## Solution key: oxygen transfer from HfO₂ to silicon

**Task.** In a model n-type polysilicon gate on HfO₂, one O atom leaves the oxide and oxidises silicon to SiO₂. The vacancy ends up doubly positive and its two electrons enter the gate. Find the Fermi levels $E_F$ at which this is exothermic, and decide the case of the given gate.

**Conventions and premises.** $E_F$ and the vacancy level $\varepsilon(2+/0)$ are measured from the silicon conduction-band edge at the interface, positive upwards. $E_{V0}$ is the formation energy of the neutral vacancy in the O-rich limit, where the oxygen chemical potential $\mu_O$ is half the energy of an O₂ molecule. $\Delta H_f$ is the formation enthalpy per SiO₂ unit from Si and O₂, negative when heat is released. Entropy, pressure–volume terms and the electrostatic interaction between vacancy and gate are left out, and $E_F$ stays fixed during the transfer.

| Assumed model parameter | Value (eV) |
|---|---|
| $E_{V0}$ | 6.4 |
| $\Delta H_f$ | −9 |
| $\varepsilon(2+/0)$ | 0.5 |
| $E_F$ of the gate | −0.1 |

### Wrong attempt (contains an error)

1. Removing O as ½ O₂ costs $E_{V0}$.
2. Oxidising silicon with this O contributes $\Delta H_f$.
3. Moving two electrons from the vacancy to the gate contributes $-2[\varepsilon(2+/0)-E_F]$.

The sum is

$$\Delta E_{\text{wrong}}=E_{V0}+\Delta H_f-2[\varepsilon(2+/0)-E_F].$$

It gives a threshold of 1.80 eV and, for the gate, a cost of −3.80 eV. Wrong conclusion: vacancy creation is exothermic.

### Symptom

O₂ is released in step 1 and consumed in step 2, so its energy must cancel. Raise $\mu_O$ by $\delta$: $E_{V0}$ rises by $\delta$ and $\Delta H_f$ falls by $2\delta$. The wrong sum therefore changes by $-\delta$ and depends on a gas that is absent from the overall reaction.

### Faulty line

The error is in step 2. One SiO₂ unit takes up two O atoms, but one vacancy supplies one.

### Mended derivation

The atom balance for one O atom is

$$\tfrac12\,\mathrm{Si}+\tfrac12\,\mathrm{O_2}\rightarrow\tfrac12\,\mathrm{SiO_2},$$

which contributes $\Delta H_f/2$. Under the same shift of $\mu_O$, the sum $E_{V0}+\Delta H_f/2$ changes by $\delta-\delta=0$.

At $E_F=\varepsilon(2+/0)$ the neutral and doubly positive vacancies have equal formation energies. Each of the two electrons placed in the gate adds $E_F$, so ionisation contributes $2[E_F-\varepsilon(2+/0)]$. Hence

$$\Delta E=E_{V0}+\tfrac12\Delta H_f-2[\varepsilon(2+/0)-E_F].$$

Setting $\Delta E<0$ and solving for $E_F$ gives

$$\boxed{E_F<\varepsilon(2+/0)-\tfrac12\left[E_{V0}+\tfrac12\Delta H_f\right]}$$

For the model the threshold is −0.450 eV. The gate's Fermi level lies above it, and the cost is 0.700 eV: vacancy creation is endothermic.

### Size of the error

| Quantity | Wrong (eV) | Correct (eV) | Wrong − correct (eV) |
|---|---|---|---|
| Reaction energy | −3.80 | 0.700 | −4.50 |
| Threshold for $E_F$ | 1.80 | −0.450 | 2.25 |

The differences are $\Delta H_f/2$ and $-\Delta H_f/4$. In this model the slip reverses the sign of the reaction energy.

At which Fermi levels does each sum predict an exothermic transfer? The plot shows the correct and the wrong reaction energy against $E_F$, with $E_{V0}$ = 6.4 eV, $\Delta H_f$ = −9 eV and $\varepsilon(2+/0)$ = 0.5 eV held fixed. The two lines are parallel, and the given gate lies between their zero crossings, where only the wrong sum is negative.

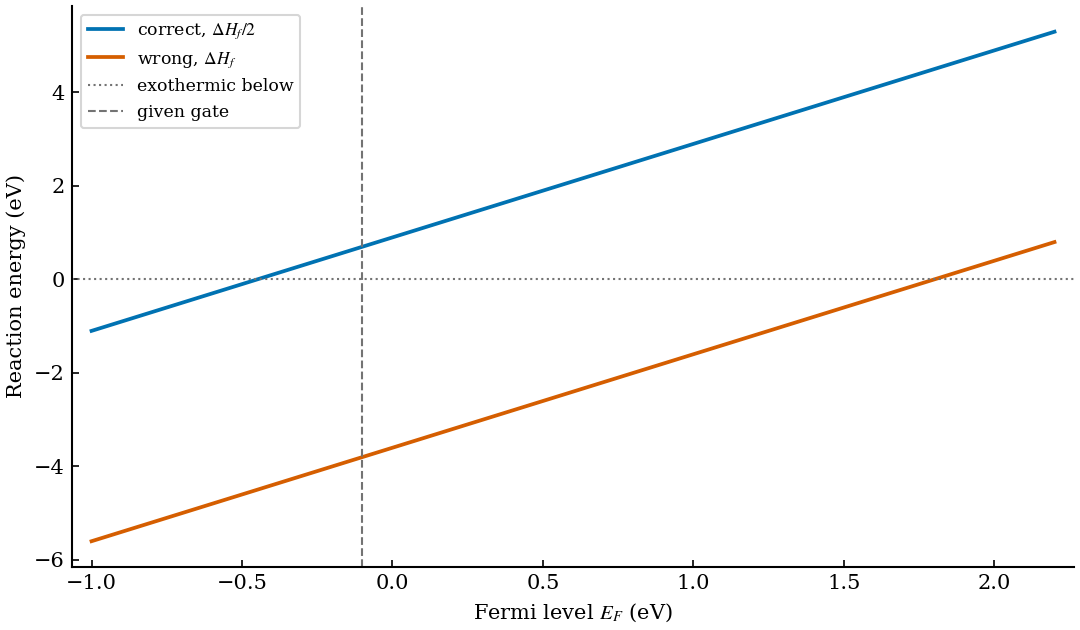

